\section{Capture number of an island in a uniform absorbing medium}

A circular island of radius $R$ sits on a terrace that receives atoms from the vapour. Adatoms diffuse on the terrace until they reach the island, desorb, or are taken up by another sink. With the desorption and the other sinks combined into one decay length $\xi$, the capture number of the island is
\begin{equation}
\sigma(X)=2\pi X\,\frac{K_1(X)}{K_0(X)},\qquad X=\frac{R}{\xi},
\label{eq:result}
\end{equation}
where $K_0$ and $K_1$ are modified Bessel functions of the second kind. This page derives the formula, checks it by a count of atoms, and applies it to a model of metal islands on a metal terrace.

\subsection{Premises and conventions}

\begin{enumerate}
\item The adatoms are described by a continuous density $n$ (number per area). They diffuse isotropically with a constant coefficient $D$.
\item Deposition adds $F$ adatoms per area and time, uniformly over the terrace.
\item Outside the island, adatoms are lost at the rate $n/\tau$ per area. The lifetime $\tau$ is independent of position and of $n$. Independent loss channels add their rates:
\begin{equation}
\frac1\tau=\frac1{\tau_{\rm des}}+k_{\rm s},
\label{eq:tau}
\end{equation}
where $\tau_{\rm des}$ is the lifetime against desorption and $k_{\rm s}$ is the loss rate per adatom to all other sinks, spread evenly over the surface.
\item The density is steady, the island radius is held fixed, and the terrace extends to infinity. The density is bounded and depends on the distance $r$ from the island centre alone.
\item The island edge absorbs every adatom that reaches it and releases none, so $n(R)=0$.
\end{enumerate}

The decay length is defined by
\begin{equation}
\xi=\sqrt{D\tau}.
\label{eq:xi}
\end{equation}
Let $n_\infty$ be the density far from the island, and let $J$ be the number of adatoms that cross the island edge per unit time. The capture number is the dimensionless quantity $\sigma$ in
\begin{equation}
J=\sigma D n_\infty .
\label{eq:def}
\end{equation}
Atoms that land directly on top of the island do not cross its edge from the terrace and are not counted in $J$.

\subsection{The density around the island}

In a steady state, diffusion, deposition and loss balance at each point of the terrace:
\begin{equation}
D\,\frac1r\frac{d}{dr}\!\left(r\frac{dn}{dr}\right)+F-\frac n\tau=0,\qquad r>R.
\label{eq:balance}
\end{equation}
Far from the island the density is uniform and the diffusion term vanishes. This gives
\begin{equation}
n_\infty=F\tau .
\label{eq:ninf}
\end{equation}
Introduce the deficit $u=n_\infty-n$ and the scaled distance $\rho=r/\xi$. Substituting $n=n_\infty-u$ into \eqref{eq:balance} cancels $F$ against $n_\infty/\tau$. Multiplying the remainder by $-\tau$ and using $D\tau=\xi^2$ leaves
\begin{equation}
\frac1\rho\frac{d}{d\rho}\!\left(\rho\frac{du}{d\rho}\right)-u=0 .
\label{eq:bessel}
\end{equation}
This is the modified Bessel equation of order zero. Its general solution is $u=A\,I_0(\rho)+B\,K_0(\rho)$. The function $I_0$ grows without bound as $\rho\to\infty$, so a bounded density requires $A=0$. The edge condition $n(R)=0$ means $u=n_\infty$ at $\rho=X$, which fixes $B=n_\infty/K_0(X)$. Hence
\begin{equation}
n(r)=n_\infty\left[1-\frac{K_0(r/\xi)}{K_0(R/\xi)}\right].
\label{eq:profile}
\end{equation}
Because $K_0$ is positive and decreasing, $n$ rises from zero at the edge towards $n_\infty$ and is nowhere negative.

\subsection{The flux into the edge}

By Fick's law the current density along the outward radius is $-D\,dn/dr$. The current into the island is the opposite of this, taken at $r=R$ and multiplied by the perimeter:
\begin{equation}
J=2\pi R\,D\left.\frac{dn}{dr}\right|_{r=R}.
\label{eq:flux}
\end{equation}
With $K_0'(\rho)=-K_1(\rho)$, the profile \eqref{eq:profile} has the edge slope
\begin{equation}
\left.\frac{dn}{dr}\right|_{r=R}=\frac{n_\infty}{\xi}\,\frac{K_1(X)}{K_0(X)} .
\end{equation}
Inserting the slope gives
\begin{equation}
J=2\pi\,\frac R\xi\,\frac{K_1(X)}{K_0(X)}\,D n_\infty .
\end{equation}
Comparison with the definition \eqref{eq:def} yields \eqref{eq:result}. The density $n_\infty$ cancels, so at a given $\xi$ the capture number does not depend on the deposition flux.

\subsection{Check by counting atoms}

The same result follows without the edge slope. Deposition supplies $F=n_\infty/\tau$ per area, while the medium removes $n/\tau$. The difference, $u/\tau$, is the surplus that must flow to the island. Summed over the terrace,
\begin{equation}
J=\frac1\tau\int_R^\infty u\,2\pi r\,dr
=\frac{2\pi\xi^2 n_\infty}{\tau K_0(X)}\int_X^\infty\rho K_0(\rho)\,d\rho .
\label{eq:count}
\end{equation}
Since $d(\rho K_1)/d\rho=-\rho K_0$ and $\rho K_1(\rho)\to0$ at infinity, the last integral equals $XK_1(X)$. With $\xi^2/\tau=D$, equation \eqref{eq:count} becomes $J=2\pi X K_1(X)\,Dn_\infty/K_0(X)$, in agreement with the flux calculation.

\subsection{How the capture number depends on $X$}

Write $q(X)=K_1(X)/K_0(X)$, so that $\sigma=2\pi Xq$. The integral representation
\begin{equation}
K_\nu(X)=\int_0^\infty e^{-X\cosh t}\cosh(\nu t)\,dt,\qquad X>0,
\end{equation}
shows that $q$ is the mean of $\cosh t$ under the positive weight $e^{-X\cosh t}$. Two properties follow.

\begin{itemize}
\item Since $\cosh t>1$ for $t>0$, the mean satisfies $q>1$.
\item Differentiating the mean with respect to $X$ gives minus the variance of $\cosh t$, so $q$ decreases strictly with $X$.
\end{itemize}

The recurrences $K_0'=-K_1$ and $K_1'=-K_0-K_1/X$ give $q'=q^2-1-q/X$. Therefore
\begin{equation}
\frac{d\sigma}{dX}=2\pi(q+Xq')=2\pi X(q^2-1)>0 .
\label{eq:mono}
\end{equation}
At fixed $R$, a shorter decay length raises the capture number.

\paragraph{Small island, $X\to0$.} Here $XK_1(X)\to1$ and $K_0(X)=\ln(2/X)-\gamma+o(1)$, where $\gamma$ is Euler's constant. Thus
\begin{equation}
\sigma\simeq\frac{2\pi}{\ln(2/X)-\gamma}.
\end{equation}
The capture number falls to zero logarithmically as $\xi\to\infty$ at fixed $R$.

\paragraph{Large island, $X\to\infty$.} The large-argument expansions of $K_0$ and $K_1$ share the factor $\sqrt{\pi/(2X)}\,e^{-X}$, with the brackets $1-1/(8X)+\dots$ and $1+3/(8X)+\dots$. Their ratio is $q=1+1/(2X)+O(X^{-2})$, so
\begin{equation}
\sigma=2\pi X+\pi+O(X^{-1}).
\end{equation}
The leading term gives $J\simeq 2\pi R\,(Dn_\infty/\xi)$. This is the perimeter times the flux into a straight absorbing edge: in one dimension the profile is $n_\infty(1-e^{-y/\xi})$ at distance $y$ from the edge, and its slope at $y=0$ is $n_\infty/\xi$.

The limits of small and large islands are plotted against $X$ together with the full capture number \eqref{eq:result}, which depends on no other parameter. The logarithmic form follows the full curve at small $X$ and climbs away from it as $X$ grows, while $2\pi X+\pi$ starts too high and draws closer. Both lie above the full curve in this range, and they cross at $X\approx$ 0.34, beyond which the large-island form is the better of the two.

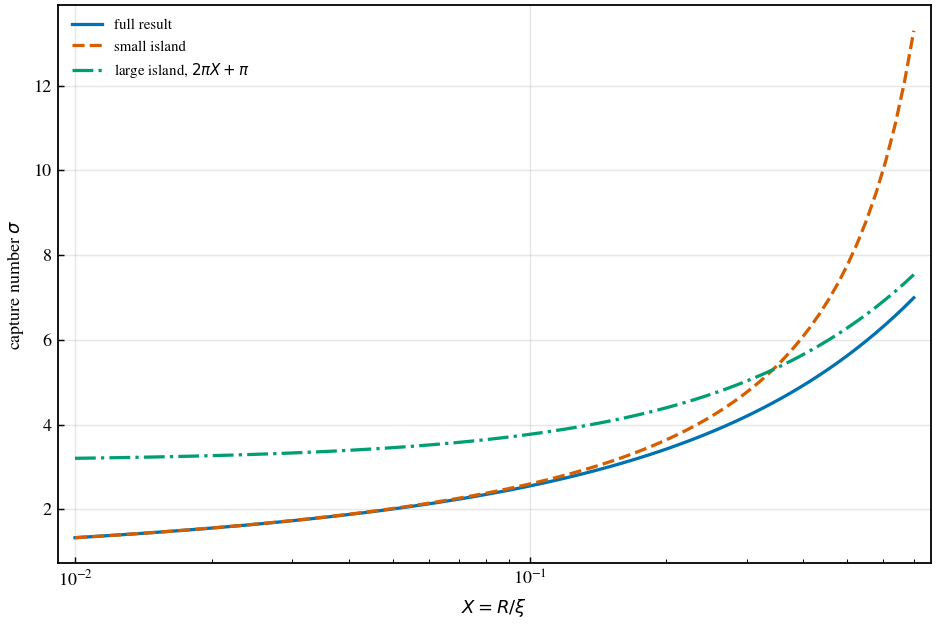

\subsection{When the other sinks are islands too}

Let the remaining sinks be islands of the same radius, $N$ per area. Each removes $\sigma D n$ adatoms per time from a medium of density $n$. Spreading this loss evenly, without subtracting the area that the islands cover, gives $k_{\rm s}=\sigma DN$. Define the desorption length $\lambda=\sqrt{D\tau_{\rm des}}$. Dividing \eqref{eq:tau} by $D$ then gives
\begin{equation}
\frac1{\xi^2}=\frac1{\lambda^2}+N\sigma(R/\xi).
\label{eq:closure}
\end{equation}
The unknown $\xi$ appears on both sides, so $\xi$ and $\sigma$ have to be found together. Multiplication by $\xi^2$ turns the condition into
\begin{equation}
1=\frac{R^2}{\lambda^2X^2}+2\pi NR^2\,\frac{q(X)}{X}.
\label{eq:root}
\end{equation}
Both terms on the right decrease strictly with $X$, because $q$ and $1/X$ do. Their sum runs from infinity at $X\to0$ to zero at $X\to\infty$. Equation \eqref{eq:root} therefore has one positive root.

The root also fixes where the deposited atoms go. From \eqref{eq:ninf} and \eqref{eq:xi}, $Dn_\infty=F\xi^2$, so one island captures
\begin{equation}
J=\sigma F\xi^2=\frac FN\left(1-\frac{\xi^2}{\lambda^2}\right),
\label{eq:rate}
\end{equation}
where the second form uses \eqref{eq:closure}. The fraction $\xi^2/\lambda^2$ of the deposited adatoms desorbs, and the islands share the rest.

\subsection{Numerical illustration: a model of metal islands on a metal terrace}

Consider circular, perfectly absorbing metal islands on a metal terrace with the following data.

\begin{itemize}
\item Island radius: $R=$ 2 nm.
\item Island density: $N=$ 0.001 nm$^{-2}$.
\item Deposition flux: $F=$ 0.01 nm$^{-2}$\,s$^{-1}$.
\item Desorption length: $\lambda=$ 50 nm, an assumed model parameter.
\end{itemize}

The results below belong to this model, since they rest on the assumed $\lambda$.

\paragraph{Step 1: decay length.} The numerical root of \eqref{eq:root} is $X=$ 0.110. The decay length is $\xi=R/X=$ 18.1 nm, which is shorter than $\lambda$ because the islands add to the loss.

\paragraph{Step 2: capture number.} Equation \eqref{eq:result} gives
\begin{equation}
\sigma=2\pi X\,\frac{K_1(X)}{K_0(X)}=2.65.
\end{equation}
If the other islands were left out of the decay length, $X$ would be $R/\lambda=$ 0.0400 and the formula would return 1.88. This value is lower, as the monotonic rise \eqref{eq:mono} requires.

\paragraph{Step 3: capture rate.} Equation \eqref{eq:rate} gives $J=$ 8.69 adatoms per second through the edge of each island. The desorbing fraction is $\xi^2/\lambda^2=$ 13.1 \%, and the captured fraction is $N\sigma\xi^2=$ 86.9 \%.